Question: How should I split my wafers over a pressure range if I want the best quadratic prediction of etch rate?

I have 8 wafers to map etch rate against chamber pressure from 2 to 10 Pa, with one pressure and one rate reading per wafer. I will fit a quadratic, and I want the variance of the fitted curve, averaged over the whole range, to be as small as possible. Should I space the pressures evenly, or put equal numbers at the two ends and the middle, as the D-optimal design prescribes? I would like a derivation that does not assume the three levels from the start.

Answer

Put a quarter of the wafers at each end of the range and half at the middle. With the normalisation defined below, this gives an average prediction variance of 32/15, against 12/5 for equal weights. The proof first finds the best weights on these three levels and then shows that no other choice of levels does as well.

1. Premises

Code the pressure p as

x = (p − p₀)/Δ,

where p₀ is the middle of the range and Δ is its half-width, so that x runs over [−1, 1]. The premises are these:

• The mean etch rate η(x) is a polynomial of degree at most two on this interval.
• Each of the N wafers gives one reading, equal to η(x) plus an error. The errors have zero mean, are uncorrelated, and have a common variance σ² that does not depend on x.
• The pressures are set without error, and the curve is fitted by unweighted least squares.
• All pressures in the range matter equally, so averages are taken as ⟨F⟩ = ½ ∫ F(x) dx from −1 to 1. Odd powers of x then average to zero, ⟨x²⟩ = 1/3 and ⟨x⁴⟩ = 1/5.

A design is a finite list of at least three distinct levels xₖ in [−1, 1], with positive weights wₖ that sum to 1. A plan with nₖ wafers at xₖ has wₖ = nₖ/N. An approximate design allows any real positive weights, so a lower bound for approximate designs also holds for plans with whole wafers.

2. The quantity to be minimised

Write the quadratic in the basis

L₋(x) = x(x − 1)/2,   L₀(x) = 1 − x²,   L₊(x) = x(x + 1)/2.

Each of these equals 1 at its own point (−1, 0 and 1 respectively) and vanishes at the other two. With the column vector g = (L₋, L₀, L₊)ᵀ we therefore have η(x) = g(x)ᵀθ, where the three components of θ are the mean rates at −1, 0 and 1.

Let X be the matrix with one row g(x)ᵀ for each wafer, and let y be the column of readings. The least-squares estimate of θ is (XᵀX)⁻¹Xᵀy. The covariance matrix of y is σ² times the unit matrix, so that of the estimate is σ²(XᵀX)⁻¹. Collecting equal rows gives

XᵀX = N M,   M = Σₖ wₖ g(xₖ) g(xₖ)ᵀ.

The information matrix M is positive definite, and hence invertible. Indeed, for a nonzero vector v we have vᵀMv = Σₖ wₖ [vᵀg(xₖ)]², and the nonzero polynomial vᵀg(x), of degree at most two, cannot vanish at three distinct levels.

The fitted rate at x is g(x)ᵀ times the estimate of θ, so its variance is

(σ²/N) d(x),   with d(x) = g(x)ᵀ M⁻¹ g(x).   (1)

The function d is the normalised prediction variance. Its average is the I-criterion:

I = ⟨d⟩ = tr(B M⁻¹),   with B = ⟨g gᵀ⟩.   (2)

An I-optimal design minimises I. A D-optimal design maximises det M, which minimises the determinant of the covariance matrix of the coefficients. A change of basis g → Tg, with T invertible, sends M to TMTᵀ. This leaves d unchanged and multiplies det M by the constant (det T)², so both optima are the same as in the basis 1, x, x².

The entries of B follow from the two moments given above:

⟨L₋²⟩ = ⟨L₊²⟩ = ¼ (1/5 + 1/3) = 2/15,
⟨L₀²⟩ = 1 − 2/3 + 1/5 = 8/15,
⟨L₀L₋⟩ = ⟨L₀L₊⟩ = ½ (1/3 − 1/5) = 1/15,
⟨L₋L₊⟩ = ¼ (1/5 − 1/3) = −1/30.

Written row by row,

B = (1/30) × [ (4, 2, −1), (2, 16, 2), (−1, 2, 4) ].

3. The best weights on −1, 0, 1

At these three levels g is one of the three unit vectors, so M = diag(w₋, w₀, w₊). Equations (1) and (2) become

d(x) = L₋²/w₋ + L₀²/w₀ + L₊²/w₊,   (3)

I = (2/15)(1/w₋ + 4/w₀ + 1/w₊).   (4)

To minimise (4), consider the sum of non-negative terms

S = (1 − 4w₋)²/w₋ + (2 − 4w₀)²/w₀ + (1 − 4w₊)²/w₊.

Expanding the squares gives

S = 1/w₋ + 4/w₀ + 1/w₊ − 32 + 16(w₋ + w₀ + w₊).

The weights sum to 1, so the bracket in (4) equals 16 + S, and

I = 32/15 + (2/15) S.

S vanishes if and only if

w₋ = 1/4,   w₀ = 1/2,   w₊ = 1/4,

and then I = 32/15. The optimal weights are thus proportional to the square roots of the coefficients in (4). The centre enters the average variance with four times the coefficient of either end, and it receives twice the weight.

4. No other levels do as well

Let A = diag(4, 2, 4) be the inverse information matrix of the design just found. Let M belong to any design, with any number of levels, symmetric or not. Define

u(x) = (M⁻¹ − A) g(x).

Because M is positive definite,

0 ≤ uᵀMu = gᵀM⁻¹g − 2 gᵀAg + gᵀAMAg.

Average this over x and use the cyclic property of the trace:

0 ≤ I − 2 tr(AB) + tr(ABA M).   (5)

Here tr(AB) = (16 + 32 + 16)/30 = 32/15. By the definition of M, the last term is

tr(ABA M) = Σₖ wₖ φ(xₖ),   with φ(x) = g(x)ᵀ ABA g(x).

Multiplying the rows and the columns of B by 4, 2, 4 gives

ABA = (8/15) × [ (4, 1, −1), (1, 4, 1), (−1, 1, 4) ],

so that

φ = (8/15) [ 4(L₋² + L₀² + L₊²) + 2L₀(L₋ + L₊) − 2L₋L₊ ].

Put q(x) = x²(1 − x²). This is zero at −1, 0 and 1 and positive elsewhere in the interval. The three combinations in φ are

L₋² + L₀² + L₊² = 1 − (3/2) q,   (6)

L₀(L₋ + L₊) = q,   L₋L₊ = −q/4.

Therefore

φ = (8/15)(4 − 6q + 2q + q/2) = 32/15 − (28/15) q.

Inserting this in (5) and using Σₖ wₖ = 1 once more gives, for every design,

I ≥ 32/15 + (28/15) Σₖ wₖ q(xₖ).   (7)

Any weight placed away from −1, 0 and 1 makes the sum positive and so forces I above 32/15. A design with no such weight is covered by section 3. Hence the weights 1/4, 1/2, 1/4 at −1, 0, 1 form the unique I-optimal approximate design, and the minimum is I = 32/15.

5. Comparison with the D-optimal design

Equation (6) also settles the D-problem. For any design,

tr M = Σₖ wₖ g(xₖ)ᵀg(xₖ) = 1 − (3/2) Σₖ wₖ q(xₖ) ≤ 1.

The inequality of the arithmetic and geometric means, applied to the three positive eigenvalues of M, then gives

det M ≤ (tr M/3)³ ≤ 1/27.

Equality in the second step requires the levels to be −1, 0 and 1, in which case the eigenvalues are the weights. Equality in the first step requires these to be equal. The D-optimal design therefore has weight 1/3 at each of the three levels, and (4) gives

I = (2/15)(3 + 12 + 3) = 12/5.

The ratio of the two averages is (32/15)/(12/5) = 8/9. At the same N, the I-optimal weights lower the average prediction variance by one ninth.

Equation (3) shows where the gain lies:

I-optimal:   d(x) = 2 − 2x² + 4x⁴,
D-optimal:   d(x) = 3 − (9/2)x² + (9/2)x⁴.

The second minus the first is (x⁴ − 5x² + 2)/2, which on this interval is positive for x² < (5 − √17)/2, that is, for |x| < 0.662. The I-optimal design has the smaller variance in that central part, with d = 2 against 3 at the middle. It has the larger variance outside it, with d = 4 against 3 at the ends.

The plot below shows d(x) for these two designs, with their crossings marked at x = ±0.662, and for one wafer at each of 8 evenly spaced pressures, ends included. The I-optimal design gives up precision near the ends in exchange for a lower variance across the broad middle of the range. The curve for even spacing lies above the I-optimal one everywhere and rises to d = 5.67 at the ends.

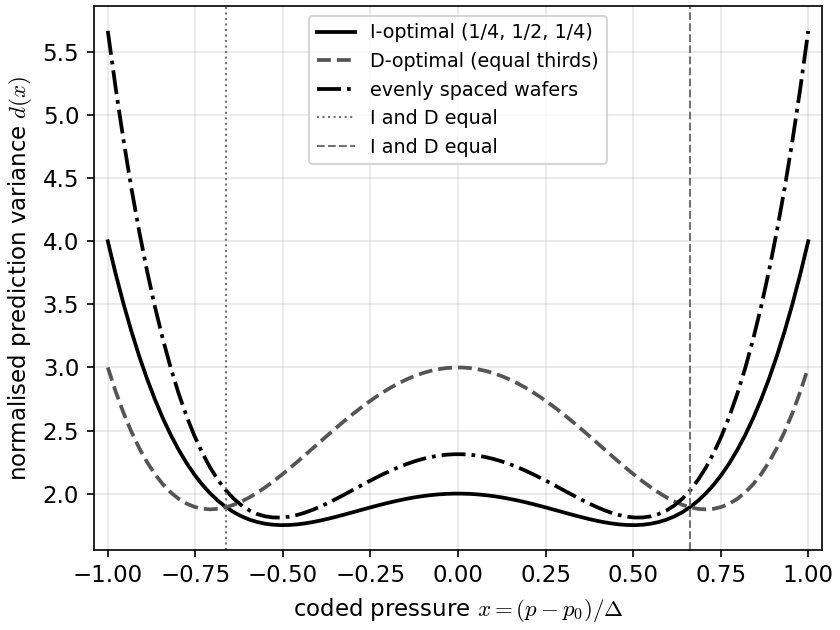

6. Your wafers

For your range, p₀ = 6 Pa and Δ = 4 Pa. With N = 8 the optimal weights give whole numbers:

2 wafers at 2 Pa, 4 wafers at 6 Pa, 2 wafers at 10 Pa.

This plan attains the bound (7), so it is the best of all plans with that many wafers. By (1) and (2), its average prediction variance is (σ²/8)(32/15) = 4σ²/15.

Equal thirds cannot be realised with this N. On the three levels, det M = n₋n₀n₊/N³, and moving a wafer from one level to another that has at least two fewer increases the product. The largest determinant on these levels therefore belongs to the split 3, 2, 3 and, equally, to 3, 3, 2 and its mirror image.

Take a model etch process that obeys the premises of section 1, with an assumed wafer-to-wafer standard deviation σ = 0.5 Å/s. The table gives I, the root-mean-square standard error σ√(I/N) of the fitted rate over the range, and the standard error σ√(d/N) at the lowest, middle and highest pressure. The standard errors are in Å/s and belong to this model. The last row has one wafer at each of 8 evenly spaced pressures, ends included, and is evaluated from (1) and (2).

Plan       I       rms      lowest   middle   highest
2, 4, 2    2.13    0.258    0.354    0.250    0.354
3, 3, 2    2.31    0.269    0.289    0.289    0.354
3, 2, 3    2.84    0.298    0.289    0.354    0.289
even       2.48    0.278    0.421    0.269    0.421

For the evenly spaced plan, (7) requires I ≥ 2.33, which its value of 2.48 satisfies. Relative to the 2, 4, 2 plan, the average prediction variance is higher by 8.33 % for 3, 3, 2, by 16.1 % for even spacing and by 33.3 % for 3, 2, 3. These percentages do not depend on the assumed σ, because it cancels in the ratios.